\section*{Polarisation self-energy of a dielectric nanocrystal}

An electron added to a nanocrystal polarises the crystal and its surroundings. The polarisation self-energy $P$ is the part of its energy that arises because the two have different permittivities. We derive $P$ for a sphere from the $GW$ self-energy and find how it changes the quasiparticle gap. At each question marked \textbf{Predict}, write down your answer before reading on.

\subsection*{Conventions and premises}

We use SI units and write $e^2=q^2/(4\pi\varepsilon_0)$, where $q$ is the elementary charge. Permittivities are relative, and frequencies are measured in energy units. The screened interaction $W$ is the interaction energy of two electrons. It does not act on spin, so sums over states run over one spin direction. The quasiparticle gap is the energy needed to add an electron to the neutral dot minus the energy gained by removing one from the neutral dot.

\begin{enumerate}
\item \textbf{Dielectric.} A sphere of radius $R$ lies in an infinite matrix, with a sharp boundary and no retardation. Both media are local and isotropic. Their static permittivities $\varepsilon_{\rm in}$ and $\varepsilon_{\rm out}$ are positive and independent of $R$. For two points inside the sphere we write
\begin{equation}
W=W_b+W_p ,
\label{eq:split}
\end{equation}
where $W_b$ is the screened interaction of the unbounded dot material. This defines the polarisation part $W_p$.

\item \textbf{Reference problem.} A one-particle Hamiltonian $H_0$ contains the confining potential and, through the bulk gap and band masses, the self-energy built with $W_b$. Its eigenstates $\phi_n$, with energies $E_n$, are orthonormal and complete in the dot. The valence states are full and the conduction states are empty. We set $\sigma_n=+1$ for an empty state and $\sigma_n=-1$ for a full one.

\item \textbf{First-order $GW$.} The remaining self-energy is $\delta\Sigma=iGW_p$, where $G$ is the Green's function of $H_0$. Level shifts are taken to first order in $W_p$.

\item \textbf{Fast polarisation.} The modes that make up $W_p$ have energies $\Omega_j$ far above the differences $|E_a-E_n|$ between a band-edge state $a$ and the states $n$ to which they couple it. We keep the leading order in $|E_a-E_n|/\Omega_j$.

\item \textbf{Smooth potentials.} The potentials of these modes are treated as constant across a unit cell. Each state is an envelope times a cell-periodic function, and the cell-periodic functions of the valence and conduction bands are orthogonal.

\item \textbf{Envelopes.} Each band is nondegenerate, isotropic and parabolic, with mass $m_e$ or $m_h$. The envelopes vanish at $r=R$ and outside the sphere.
\end{enumerate}

\subsection*{Step 1. The frequency integral}

By Premise 2 the time-ordered Green's function is
\begin{equation}
G(\mathbf r,\mathbf r';E)=\sum_n\frac{\phi_n(\mathbf r)\phi_n^*(\mathbf r')}{E-E_n+i0\,\sigma_n}.
\label{eq:G}
\end{equation}
Each of $W$ and $W_b$ is the bare Coulomb interaction plus a sum over the poles of its polarisation modes. The bare interaction cancels in the difference, which therefore has the spectral form
\begin{equation}
W_p(\mathbf r,\mathbf r';\omega)=\sum_j c_j\,u_j(\mathbf r)u_j(\mathbf r')\,D_j(\omega),
\label{eq:poles}
\end{equation}
\begin{equation}
D_j(\omega)=\frac{1}{\omega-\Omega_j+i0}-\frac{1}{\omega+\Omega_j-i0}.
\end{equation}
Here $u_j$ is the real potential of mode $j$ and $\Omega_j>0$. The sign is $c_j=+1$ for a mode of $W$ and $c_j=-1$ for a mode of $W_b$, and the sum includes integrals over continua. Written out, Premise 3 reads
\begin{equation}
\delta\Sigma(\mathbf r,\mathbf r';E)=i\int\frac{d\omega}{2\pi}\,
G(\mathbf r,\mathbf r';E+\omega)\,W_p(\mathbf r,\mathbf r';\omega).
\label{eq:gw}
\end{equation}

\paragraph{Predict.} Each pair $(n,j)$ contributes one energy denominator. Does $\Omega_j$ enter it with the same sign for full and for empty states?

\paragraph{Answer.} The signs are opposite. The integrand falls as $\omega^{-3}$, so the contour may be closed in either half-plane. For an empty state the pole of $G$ lies below the real axis. Close above, and the contour encloses the single pole $\omega=-\Omega_j+i0$, where $D_j$ has residue $-1$. The prefactor is $(i/2\pi)(2\pi i)(-1)=1$, and the result is $1/(E-E_n-\Omega_j)$.

For a full state the pole of $G$ lies above the axis. Close below, clockwise, around $\omega=\Omega_j-i0$, where the residue is $+1$. The prefactor is $(i/2\pi)(-2\pi i)=1$, and the result is $1/(E-E_n+\Omega_j)$.

The first-order shift of a state $a$ is the expectation value of $\delta\Sigma$ at $E=E_a$. Combining the two cases gives
\begin{equation}
\Delta_a=\sum_{n,j}\frac{c_j\,|M^j_{an}|^2}{E_a-E_n-\sigma_n\Omega_j},
\qquad
M^j_{an}=\int\phi_a^*\,u_j\,\phi_n\,d^3r .
\label{eq:shift}
\end{equation}

\subsection*{Step 2. The static limit}

\paragraph{Predict.} Premise 4 lets us express $\Delta_a$ through the static interaction. What numerical factor stands in front of it? Compare the denominator in \eqref{eq:shift} with $D_j(0)$.

\paragraph{Answer.} The factor is $1/2$. Both poles contribute to $D_j(0)=-2/\Omega_j$, so the static interaction, written from now on without a frequency argument, is
\begin{equation}
W_p(\mathbf r,\mathbf r')=-2\sum_j\frac{c_j\,u_j(\mathbf r)u_j(\mathbf r')}{\Omega_j}.
\label{eq:static}
\end{equation}
One pole contributed to the contour integral. By Premise 4 the denominator in \eqref{eq:shift} becomes $-\sigma_n\Omega_j$, and since $1/\sigma_n=\sigma_n$,
\begin{equation}
\Delta_a=-\sum_n\sigma_n\sum_j\frac{c_j|M^j_{an}|^2}{\Omega_j}
=\frac12\sum_n\sigma_n X_{an},
\label{eq:half}
\end{equation}
where
\begin{equation}
X_{an}=\iint\phi_a^*(\mathbf r)\phi_n(\mathbf r)\,W_p(\mathbf r,\mathbf r')\,
\phi_n^*(\mathbf r')\phi_a(\mathbf r')\,d^3r\,d^3r' .
\end{equation}
Completeness, $\sum_n\phi_n(\mathbf r)\phi_n^*(\mathbf r')=\delta(\mathbf r-\mathbf r')$, supplies the sum rule
\begin{equation}
\sum_n X_{an}=\int|\phi_a(\mathbf r)|^2\,W_p(\mathbf r,\mathbf r)\,d^3r\equiv\overline W_a .
\label{eq:sumrule}
\end{equation}
Now write $\sigma_n/2$ as $1/2$ for every state, minus $1$ for each full state. Equation \eqref{eq:half} becomes
\begin{equation}
\Delta_a=\frac12\,\overline W_a-\sum_{n\ \rm full}X_{an}.
\label{eq:cohsex}
\end{equation}
The first term is called the Coulomb-hole term and the second the screened-exchange term.

\subsection*{Step 3. The two band edges}

\paragraph{Predict.} The Coulomb-hole term has the same form for the lowest conduction state $c$ and the highest valence state $v$. Do the two levels move together, leaving the gap unchanged?

\paragraph{Answer.} They move in opposite directions, because of screened exchange. By Premise 5, $u_j$ and the envelopes can be taken out of the integral over each unit cell. What remains is the overlap of the cell-periodic functions. Hence $M^j_{an}$, and with it $X_{an}$, vanishes when one of the two states is full and the other empty.

For $a=c$, every term of the sum in \eqref{eq:cohsex} is of this kind, so $\Delta_c=\overline W_c/2$. For $a=v$, the empty states can be added to the sum at no cost, since their terms vanish. The sum rule \eqref{eq:sumrule} then applies, and
\begin{equation}
\Delta_v=\frac12\,\overline W_v-\overline W_v=-\frac12\,\overline W_v .
\end{equation}

To evaluate these averages we need the envelope $F$. For a spherically symmetric state of mass $m$, Premise 6 gives $-(\hbar^2/2m)(rF)''=T\,rF$, with kinetic energy $T$, with $F$ finite at the origin and with $F(R)=0$. The lowest normalised solution is the $1s$ envelope
\begin{equation}
F(r)=\frac{\sin(\pi r/R)}{r\sqrt{2\pi R}},
\qquad
T=\frac{\hbar^2\pi^2}{2mR^2}.
\label{eq:envelope}
\end{equation}
The mass appears in $T$ but not in $F$, so both band edges have the same envelope. Averaging over each cell replaces $|\phi_a|^2$ by $F^2$, by Premise 5. Therefore
\begin{equation}
\Delta_c=+P,\qquad\Delta_v=-P,\qquad
P=\frac12\int F(r)^2\,W_p(\mathbf r,\mathbf r)\,d^3r .
\label{eq:Pdef}
\end{equation}
The many-body problem has been reduced to finding the static function $W_p(\mathbf r,\mathbf r)$.

\subsection*{Step 4. A point charge in the sphere}

By Premise 1 the static interaction obeys Poisson's equation,
\begin{equation}
-\nabla\cdot\bigl[\varepsilon(r)\nabla W(\mathbf r,\mathbf r')\bigr]=4\pi e^2\,\delta(\mathbf r-\mathbf r').
\end{equation}
Place the source at $r'<R$, and let $\theta$ be the angle between $\mathbf r$ and $\mathbf r'$. For $r>r'$ the bulk part has the multipole expansion
\begin{equation}
W_b=\frac{e^2}{\varepsilon_{\rm in}|\mathbf r-\mathbf r'|}
=\frac{e^2}{\varepsilon_{\rm in}}\sum_{l=0}^\infty\frac{r'^{\,l}}{r^{l+1}}\,\mathcal P_l(\cos\theta),
\end{equation}
where $\mathcal P_l$ is the Legendre polynomial.

\paragraph{Predict.} Which powers of $r$ can appear in $W_p$ inside the sphere, and which in $W$ outside?

\paragraph{Answer.} The bulk part accounts for the point source, so $W_p$ solves Laplace's equation inside and is regular at the centre. It contains the powers $r^l$. Outside, $W$ solves Laplace's equation and vanishes at infinity, so it contains the powers $r^{-l-1}$:
\begin{equation}
W_p=e^2\sum_l\alpha_l\,r^l\,\mathcal P_l\quad(r<R),
\qquad
W=e^2\sum_l\frac{\beta_l}{r^{l+1}}\,\mathcal P_l\quad(r>R).
\end{equation}
At $r=R$ both $W$ and $\varepsilon\,\partial W/\partial r$ are continuous. The Legendre polynomials are orthogonal, so these conditions hold for each $l$ separately. Multiplied by $R^{l+1}$ and $R^{l+2}$ respectively, they read
\begin{equation}
\frac{r'^{\,l}}{\varepsilon_{\rm in}}+\alpha_lR^{2l+1}=\beta_l ,
\end{equation}
\begin{equation}
-(l+1)\,r'^{\,l}+l\,\varepsilon_{\rm in}\,\alpha_lR^{2l+1}=-(l+1)\,\varepsilon_{\rm out}\,\beta_l .
\end{equation}
Insert $\beta_l$ from the first into the second and collect the terms in $\alpha_l$:
\begin{equation}
\alpha_lR^{2l+1}\bigl[l\varepsilon_{\rm in}+(l+1)\varepsilon_{\rm out}\bigr]
=(l+1)\Bigl(1-\frac{\varepsilon_{\rm out}}{\varepsilon_{\rm in}}\Bigr)r'^{\,l}.
\end{equation}
Solving for $\alpha_l$ gives the polarisation part,
\begin{equation}
W_p(\mathbf r,\mathbf r')=\frac{e^2}{R}\sum_{l=0}^\infty g_l
\Bigl(\frac{rr'}{R^2}\Bigr)^l\mathcal P_l(\cos\theta),
\label{eq:Wp}
\end{equation}
\begin{equation}
g_l=\frac{(l+1)(\varepsilon_{\rm in}-\varepsilon_{\rm out})}
{\varepsilon_{\rm in}\,[\,l\varepsilon_{\rm in}+(l+1)\varepsilon_{\rm out}\,]}.
\label{eq:gl}
\end{equation}
Every $g_l$ has the sign of $\varepsilon_{\rm in}-\varepsilon_{\rm out}$, and all vanish when the two media are the same.

\subsection*{Step 5. The self-interaction at one point}

Define
\begin{equation}
\eta=\frac{\varepsilon_{\rm out}}{\varepsilon_{\rm in}+\varepsilon_{\rm out}},
\qquad
\kappa=\frac{\varepsilon_{\rm in}-\varepsilon_{\rm out}}{\varepsilon_{\rm in}(\varepsilon_{\rm in}+\varepsilon_{\rm out})},
\end{equation}
so that $0<\eta<1$. The square bracket in \eqref{eq:gl} equals $(\varepsilon_{\rm in}+\varepsilon_{\rm out})(l+\eta)$, and hence
\begin{equation}
g_l=\kappa\,\frac{l+1}{l+\eta},
\qquad
g_0=\frac1{\varepsilon_{\rm out}}-\frac1{\varepsilon_{\rm in}} .
\end{equation}
Set $\mathbf r'=\mathbf r$ in \eqref{eq:Wp}, use $\mathcal P_l(1)=1$, and write $x=r/R$:
\begin{equation}
\frac12W_p(\mathbf r,\mathbf r)=\frac{e^2g_0}{2R}
+\frac{e^2\kappa}{2R}\sum_{l=1}^\infty\frac{l+1}{l+\eta}\,x^{2l}.
\label{eq:diag}
\end{equation}

\paragraph{Predict.} At the centre the sum vanishes. Can you obtain the remaining monopole term from Gauss's law? What does the sum do at the surface?

\paragraph{Answer.} For a charge at the centre, Gauss's law makes the displacement field independent of the permittivities. The field energy in a shell of thickness $dr$ is $e^2dr/(2\varepsilon r^2)$. Replacing the dot material by the matrix for $r>R$ changes the energy by
\begin{equation}
\frac{e^2}{2}\Bigl(\frac1{\varepsilon_{\rm out}}-\frac1{\varepsilon_{\rm in}}\Bigr)\int_R^\infty\frac{dr}{r^2}=\frac{e^2g_0}{2R}.
\end{equation}
This agrees with \eqref{eq:diag}, including the factor $1/2$ that came from the poles in Step 2.

For the surface, use the decomposition
\begin{equation}
\frac{l+1}{l+\eta}=1+\frac{1-\eta}{l+\eta}.
\label{eq:decomp}
\end{equation}
The first part sums to $x^2/(1-x^2)$. The second is positive and sums to less than $\sum_{l\ge1}x^{2l}/l=-\ln(1-x^2)$. At a small depth $d=R-r$ we have $1-x^2\simeq2d/R$, so the first part dominates and $W_p/2\simeq\kappa e^2/(4d)$. The self-interaction diverges at the boundary.

\subsection*{Step 6. The average over the envelope}

\paragraph{Predict.} Does this divergence make $P$ infinite?

\paragraph{Answer.} No. The density $F^2$ vanishes as $d^2$ at the boundary, so the integrand of \eqref{eq:Pdef} goes to zero there. From \eqref{eq:envelope}, the radial probability is $4\pi r^2F^2dr=2\sin^2(\pi x)\,dx$. Define its moments
\begin{equation}
\mu_l=2\int_0^1x^{2l}\sin^2(\pi x)\,dx ,\qquad\mu_0=1 .
\label{eq:moments}
\end{equation}
They are positive, and $\sin\pi x\le\pi(1-x)$ on this interval gives, for $l\ge1$,
\begin{equation}
\mu_l\le\frac{4\pi^2}{(2l+1)(2l+2)(2l+3)}<\frac{\pi^2}{2l^3}.
\label{eq:bound}
\end{equation}
All terms of \eqref{eq:diag} have the same sign, so the monotone convergence theorem allows us to integrate term by term. The result is
\begin{equation}
\boxed{\,P=\frac{e^2}{2R}\Bigl(\frac1{\varepsilon_{\rm out}}-\frac1{\varepsilon_{\rm in}}\Bigr)
+A(\eta)\,\frac{e^2}{\varepsilon_{\rm in}R}\,
\frac{\varepsilon_{\rm in}-\varepsilon_{\rm out}}{\varepsilon_{\rm in}+\varepsilon_{\rm out}}\,}
\label{eq:P}
\end{equation}
with the coefficient
\begin{equation}
A(\eta)=\frac12\sum_{l=1}^\infty\frac{l+1}{l+\eta}\,\mu_l .
\label{eq:A}
\end{equation}
The series converges by \eqref{eq:bound}. We call the two terms of \eqref{eq:P} the monopole term and the multipole term.

\subsection*{Step 7. The coefficient}

\paragraph{Predict.} Multiply both permittivities by ten. Does $A$ change? Now raise $\varepsilon_{\rm out}$ alone. Does $A$ rise or fall?

\paragraph{Answer.} A common factor leaves $\eta$ unchanged, so $A$ is set by the ratio of the permittivities. Raising $\varepsilon_{\rm out}$ raises $\eta$ and lowers every term of \eqref{eq:A}. Thus $A$ falls from $A(0)$, the limit $\varepsilon_{\rm out}\ll\varepsilon_{\rm in}$, to $A(1)$, the limit $\varepsilon_{\rm out}\gg\varepsilon_{\rm in}$.

Both limits have closed forms in terms of the integrals
\begin{equation}
\operatorname{Si}(z)=\int_0^z\frac{\sin y}{y}\,dy,
\qquad
\operatorname{Cin}(z)=\int_0^z\frac{1-\cos y}{y}\,dy .
\end{equation}
At $\eta=1$ the series under the integral is geometric, and
\begin{equation}
A(1)=\int_0^1\sin^2(\pi x)\Bigl[\frac{1}{2(1-x)}+\frac{1}{2(1+x)}-1\Bigr]dx ,
\end{equation}
where the bracket is $x^2/(1-x^2)$ in partial fractions. Substitute $t=1-x$ in the first fraction and $t=1+x$ in the second. In both cases $\sin^2\pi x=\sin^2\pi t$, and the two ranges join:
\begin{equation}
A(1)=\frac12\int_0^2\frac{\sin^2\pi t}{t}\,dt-\frac12
=\frac{\operatorname{Cin}(4\pi)}{4}-\frac12=0.279.
\label{eq:A1}
\end{equation}
At $\eta=0$, the decomposition \eqref{eq:decomp} adds the series for $-\ln(1-x^2)$. Split this into $-\ln(1-x)-\ln(1+x)$ and make the same substitutions:
\begin{equation}
A(0)-A(1)=-\int_0^2\sin^2(\pi t)\ln t\,dt .
\end{equation}
Put $\sin^2\pi t=(1-\cos2\pi t)/2$. The constant part needs $\int_0^2\ln t\,dt=2\ln2-2$. For the other part, integration by parts has no boundary terms and gives $\int_0^2\cos(2\pi t)\ln t\,dt=-\operatorname{Si}(4\pi)/(2\pi)$. Hence
\begin{equation}
A(0)=A(1)+1-\ln2-\frac{\operatorname{Si}(4\pi)}{4\pi}=0.467.
\label{eq:A0}
\end{equation}
For a dot that is much more polarisable than its matrix, \eqref{eq:P} therefore becomes
\begin{equation}
P\simeq\frac{e^2}{2R}\Bigl(\frac1{\varepsilon_{\rm out}}-\frac1{\varepsilon_{\rm in}}\Bigr)
+0.47\,\frac{e^2}{\varepsilon_{\rm in}R}\,
\frac{\varepsilon_{\rm in}-\varepsilon_{\rm out}}{\varepsilon_{\rm in}+\varepsilon_{\rm out}},
\qquad\varepsilon_{\rm out}\ll\varepsilon_{\rm in}.
\label{eq:limit}
\end{equation}
Its error can be bounded. Each term of $A(\eta)$ is the corresponding term of $A(0)$ times $l/(l+\eta)$, a factor between $1/(1+\eta)$ and $1$. It follows that
\begin{equation}
\frac{A(0)}{1+\eta}\le A(\eta)\le A(0).
\end{equation}
Using $A(0)$ thus overstates the magnitude of the multipole term by a fraction of at most $\eta$.

For any other ratio of permittivities, \eqref{eq:decomp} turns \eqref{eq:A} into
\begin{equation}
A(\eta)=A(1)+\frac{1-\eta}{2}\sum_{l=1}^\infty\frac{\mu_l}{l+\eta}.
\label{eq:Anum}
\end{equation}
By \eqref{eq:bound} the terms of this sum are smaller than $\pi^2/(2l^4)$. Comparison with an integral shows that stopping at $l=N$ leaves an error in $A$ below $\pi^2/(12N^3)$.

\subsection*{Step 8. The quasiparticle gap}

\paragraph{Predict.} Does polarisation widen or narrow the gap, and with what power of $R$?

\paragraph{Answer.} Let $E_g$ be the bulk gap. By \eqref{eq:envelope} the confined one-particle gap is
\begin{equation}
E_{\rm gap}^{0}=E_c-E_v=E_g+\frac{\hbar^2\pi^2}{2R^2}\Bigl(\frac1{m_e}+\frac1{m_h}\Bigr).
\label{eq:gap0}
\end{equation}
By \eqref{eq:Pdef}, adding an electron costs $E_c+P$ and removing one gains $E_v-P$. Under Premises 1 to 6 the quasiparticle gap is therefore
\begin{equation}
\boxed{\,E_{\rm gap}^{\rm qp}=E_{\rm gap}^{0}+2P\,}
\label{eq:gap}
\end{equation}
Since $A>0$, both terms of \eqref{eq:P} have the sign of $\varepsilon_{\rm in}-\varepsilon_{\rm out}$. The quasiparticle gap exceeds the one-particle gap when the matrix has the lower permittivity, and it falls short of it when the matrix has the higher one. Neither $\eta$ nor the moments contain $R$, so $2P$ scales as $1/R$, while the confinement energy in \eqref{eq:gap0} scales as $1/R^2$.

\subsection*{Step 9. A germanium dot in a high-permittivity oxide}

Take a germanium dot of radius $R=2$~nm. We use the compiled room-temperature values $\varepsilon_{\rm in}=16.2$ (Ioffe Institute) and $E_g=0.66$~eV (Wing 2021). The bands are those of Premise 6, with assumed masses $m_e=0.2\,m_0$ and $m_h=0.3\,m_0$, where $m_0$ is the free-electron mass.

The HfO$_2$ matrix is represented by a model oxide with an assumed permittivity $\varepsilon_{\rm out}=25$, all of whose polarisation is taken to satisfy Premise 4. For comparison we freeze part of that polarisation, leaving an assumed $\varepsilon_{\rm out}=4$. The results below belong to this model.

The energy scale is $e^2/R=0.720$~eV. Equation \eqref{eq:gap0} gives a confinement energy of $0.783$~eV and $E_{\rm gap}^0=1.443$~eV for both matrices.

\paragraph{Predict.} Find the sign of $P$ in each case. In which case is the limiting form \eqref{eq:limit} closer to the full result?

\paragraph{Answer.} We evaluate \eqref{eq:Anum} with $N=60$ terms and insert the result in \eqref{eq:P} and \eqref{eq:gap}.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Full response & Partly frozen \\
\hline
$\varepsilon_{\rm out}$ & $25$ & $4$ \\
$\eta$ & $0.607$ & $0.198$ \\
$A(\eta)$ & $0.328$ & $0.408$ \\
Monopole term (meV) & $-7.8$ & $67.8$ \\
Multipole term (meV) & $-3.1$ & $10.9$ \\
$P$ (meV) & $-10.9$ & $78.7$ \\
$P$ with $A(0)$ in place of $A(\eta)$ (meV) & $-12.3$ & $80.3$ \\
$E_{\rm gap}^{\rm qp}$ (eV) & $1.422$ & $1.601$ \\
\hline
\end{tabular}
\end{center}

In both cases the monopole term is the larger in magnitude. The partly frozen matrix has $\varepsilon_{\rm out}<\varepsilon_{\rm in}$, so the gap widens, by $157$~meV, and using $A(0)$ overstates $P$ by $2.0$ per cent. The fully responding matrix has $\varepsilon_{\rm out}>\varepsilon_{\rm in}$, outside the condition of \eqref{eq:limit}, and using $A(0)$ overstates $|P|$ by $12$ per cent. There $P$ is negative, and the quasiparticle gap of the model dot lies $21.9$~meV below its confined one-particle gap.

The sign of $P$ changes at $\varepsilon_{\rm out}=\varepsilon_{\rm in}$, where all three curves in the figure cross zero. They show, against $\varepsilon_{\rm out}$ at fixed $R=2$~nm and $\varepsilon_{\rm in}=16.2$, the monopole term alone and \eqref{eq:P} with $A(0)$ and with $A(1)$ in place of $A(\eta)$. The full result lies between the last two, closer to the $A(0)$ curve for the partly frozen matrix and closer to the $A(1)$ curve for the fully responding one, as the two points from the table show.

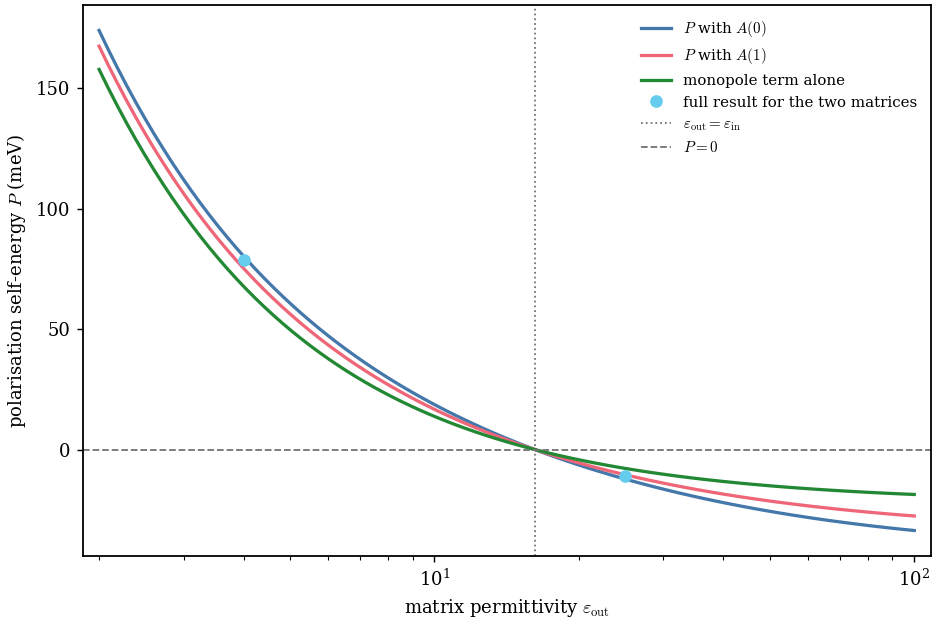

